## Accessible pores on a branching network

### Cells, links and the accessible fraction

A porogen-templated silsesquioxane film is modelled here as a network of cells. Each cell is either a pore, left where porogen was removed, or solid matrix. The premises are:

1. Every cell has three neighbours, and the network contains no closed loops and no boundary. This is the Bethe lattice with coordination number three.
2. Each cell is a pore with probability $p$, independently of all others, with $0<p\le 1$.
3. Two neighbouring pores are connected. A cluster is a maximal connected set of pores.

A pore is called *accessible* if its cluster is infinite. The accessible fraction $A(p)$ is the probability that a given cell is accessible, on condition that it is a pore. The corresponding fraction of all cells is $pA(p)$. The statement to be established is

$$
A(p)=\begin{cases}0, & 0<p\le \tfrac12,\\[4pt] 1-\left(\dfrac{1-p}{p}\right)^{3}, & \tfrac12<p\le 1.\end{cases}
$$

A star of four cells, closed by a condition on its outer links, reproduces this function. The numerical setting is an occupancy $p=$ 0.55.

### The four-cell star

Take a central pore and its three neighbours. Each neighbour has one link to the centre and two links pointing outwards, which are called ports. The star therefore has six ports. A port is *blocked* with probability $s$ and *live* with probability $1-s$, independently of the other ports and of the four cells. The centre counts as accessible if at least one neighbour is a pore with at least one live port.

Suppose that $k$ of the three neighbours are pores. The centre is cut off if all $2k$ ports of these pores are blocked, which has probability $s^{2k}$. Summation over $k$ with binomial weights gives the probability that the centre is cut off:

$$
\sum_{k=0}^{3}\binom{3}{k}p^k(1-p)^{3-k}s^{2k}=\left(1-p+ps^2\right)^3 .
$$

The accessible fraction of the star is thus

$$
A_{\text{star}}(s)=1-\left(1-p+ps^2\right)^3 .
$$

The parameter $s$ is fixed by the structure of the lattice. A port looks out on a branch whose first cell has two further outward links. The link from the centre to a neighbour looks out on a branch of the same form. The two links must therefore be blocked with the same probability. The link from the centre is blocked if the neighbour is solid, or if the neighbour is a pore with two blocked ports, so that

$$
s=1-p+ps^2 .
$$

Moving all terms to one side and factorising gives

$$
(s-1)\,\bigl[ps-(1-p)\bigr]=0,
\qquad s=1\quad\text{or}\quad s=\frac{1-p}{p}.
$$

The required solution, written $s_*$, is the smaller of the two, as the limit of finite trees shows below. For $p>1/2$ it is $s_*=(1-p)/p$, and for $p\le 1/2$ it is $s_*=1$. With the closure condition inserted, the star gives

$$
A_{\text{star}}(s_*)=1-s_*^3 ,
$$

which is the stated function on both sides of $p=1/2$.

### Numbers for the star

At $p=$ 0.55 the blocking probability is $s_*=$ 0.8182. The table resolves the accessible fraction by the number $k$ of neighbouring pores. The weight is the binomial probability of $k$, and the third column is $1-s_*^{2k}$.

| $k$ | Weight | Probability of access for this $k$ | Product |
|---|---:|---:|---:|
| 0 | 0.09112 | 0 | 0 |
| 1 | 0.3341 | 0.3306 | 0.1105 |
| 2 | 0.4084 | 0.5519 | 0.2254 |
| 3 | 0.1664 | 0.7000 | 0.1165 |

The products add up to 0.4523. The general formula gives $1-[(1-p)/p]^3=$ 0.4523, the same value.

If all six ports are instead declared live, then $s=0$ and the star gives $1-(1-p)^3=$ 0.9089. This larger number is the probability that the central pore has at least one neighbouring pore. It tests connection over one link, whereas the closed star tests connection without limit of distance.

### Why the smaller solution is required

Consider a branch of the Bethe lattice, and call its first cell generation 1. Let $s_n$ be the probability that no chain of pores runs from this first cell to generation $n$, with the first cell itself included in the chain. Set $s_0=0$. For a branch of depth $n+1$, either the first cell is solid, or it is a pore and both of its outward branches fail to provide a chain of depth $n$. These two branches are independent, hence

$$
s_{n+1}=f(s_n),\qquad f(s)=1-p+ps^2 .
$$

A central pore has three independent branches. The probability that its cluster reaches generation $n$ is therefore

$$
A_n=1-s_n^3 .
$$

A cluster that reaches every generation is infinite. Conversely, each generation holds a finite number of cells, so an infinite cluster must extend to arbitrarily high generations. Since it is connected, it passes through all lower ones as well. The events "generation $n$ is reached" form a decreasing sequence, and continuity of probability gives

$$
A=\lim_{n\to\infty}A_n .
$$

The function $f$ does not decrease on $0\le s\le 1$. From $s_0=0\le s_1$ it follows by induction that $s_n\le s_{n+1}$. If $\sigma$ is any solution of $\sigma=f(\sigma)$ in this interval, then $s_0\le\sigma$, and induction gives $s_n\le\sigma$ for every $n$. The sequence is thus increasing and bounded. Its limit solves $s=f(s)$ by continuity, and it cannot exceed any other solution in the interval. It is the smaller solution $s_*$, which proves the statement for the infinite lattice.

For $1/2<p<1$ the approach to the limit can be bounded. Subtracting the recursion from the closure condition gives

$$
s_*-s_{n+1}=p(s_*+s_n)(s_*-s_n)\le 2ps_*(s_*-s_n)=2(1-p)(s_*-s_n).
$$

Repeated use, starting from $s_0=0$, yields $s_*-s_n\le s_*[2(1-p)]^n$. Since $s_*^3-s_n^3\le 3s_*^2(s_*-s_n)$, the finite tree obeys

$$
0\le A_n-A\le 3s_*^3\,[2(1-p)]^n .
$$

At $p=$ 0.55 the recursion gives the following values.

| Generation reached, $n$ | $A_n$ | $A_n-A$ |
|---|---:|---:|
| 1 | 0.9089 | 0.4566 |
| 2 | 0.8231 | 0.3708 |
| 4 | 0.7076 | 0.2554 |
| 8 | 0.5896 | 0.1373 |

The bound guarantees a difference of at most 0.01 for every integer $n$ of at least 48.4. The closed star contains four cells and gives the limit directly, because its ports carry the effect of all further generations.

Only the limiting curve $A(p)$ has a kink at $p=1/2$, whereas the curves for finite trees rise smoothly through the threshold. Plotted against the occupancy are the probabilities $A_n$ that the cluster of a given pore reaches generation $n=1$, 2, 4 and 8, together with the accessible fraction $A$. The curves come down towards $A$ as $n$ grows, and the gap that remains at $n=8$ is widest near the threshold.

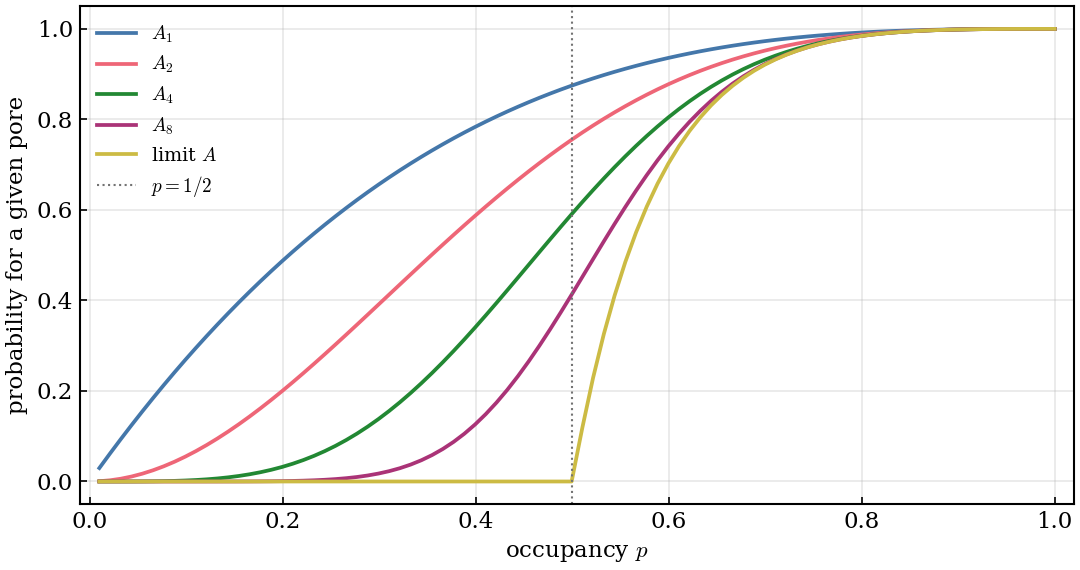

### A second derivation: counting finite clusters

The accessible fraction also follows from the pores that are *not* accessible. Let a finite cluster contain $m+1$ pores, one of which is the given pore. Its cells have $3(m+1)$ link ends in total. The cluster is a tree with $m$ internal links, which use $2m$ of these ends. The remaining $m+3$ links lead to different cells, since the lattice has no loops, and all of these cells must be solid.

Let $B(x)$ be the generating function for the possible shapes of a cluster within one branch, with one factor $x$ per pore. A branch contributes either no pore, or one pore followed by two branches:

$$
B=1+xB^2 .
$$

The given pore carries three branches. The number $g_m$ of clusters with $m$ further pores is thus the coefficient of $x^m$ in $B^3$. Lagrange inversion gives

$$
g_m=\frac{3}{2m+3}\binom{2m+3}{m}.
$$

On condition that the given cell is a pore, its cluster is finite with probability

$$
1-A=\sum_{m=0}^{\infty}g_m\,p^m(1-p)^{m+3}=(1-p)^3\,B^3\bigl(p(1-p)\bigr).
$$

The solution of the quadratic equation with $B(0)=1$ is

$$
B(x)=\frac{1-\sqrt{1-4x}}{2x}.
$$

For $0<p<1$ the argument $x=p(1-p)$ satisfies $0<x\le 1/4$, and the square root equals $|2p-1|$. Two cases follow:

- For $p\le 1/2$, $B=1/(1-p)$, so that $1-A=1$ and no pore is accessible.
- For $p\ge 1/2$, $B=1/p$, so that $1-A=[(1-p)/p]^3$.

This derivation uses no closure condition and needs no choice between solutions for $s$. As a numerical test, the sum over $m$ from 0 to 150 gives 0.015625 at $p=$ 0.8, where the formula gives 0.015625. At $p=$ 0.3, below the threshold, the same sum gives 1.0000, and the formula gives 1.

### Consequences for the pore space

Let all cells have equal volume. For $p>1/2$ the volume of the model film then divides into three parts.

| Part | Volume fraction | Value at $p=$ 0.55 |
|---|---|---:|
| Accessible pores | $p-(1-p)^3/p^2$ | 0.2488 |
| Pores in finite clusters | $(1-p)^3/p^2$ | 0.3012 |
| Solid matrix | $1-p$ | 0.4500 |

At this occupancy the pores in finite clusters take up more volume than the accessible ones. The two volumes are equal when $s_*^3=1/2$, which gives

$$
p_{\text{half}}=\frac{1}{1+2^{-1/3}},
$$

or $p_{\text{half}}=$ 0.5575.

The accessible fraction is continuous at $p=1/2$, where both expressions vanish. Its derivative above the threshold is

$$
\frac{dA}{dp}=\frac{3(1-p)^2}{p^4},
$$

which tends to 12 as $p$ approaches $1/2$ from above. To first order, $A\simeq 12\,(p-1/2)$ on that side.

The fraction $A$ collects the pores of all infinite clusters, of which there can be several. Consider a solid cell and its three neighbours. The solid cell separates the three branches, so that pores in different branches belong to different clusters. Each branch has an infinite cluster starting at its first cell with probability $1-s_*$. The probability that a given cell is solid and has three different infinite clusters next to it is therefore

$$
(1-p)(1-s_*)^3 ,
$$

which is positive for $1/2<p<1$ and equals 0.00270 at $p=$ 0.55. Accessibility in this model accordingly means membership of *an* infinite cluster, and $1-[(1-p)/p]^3$ is the fraction of pores that have this property.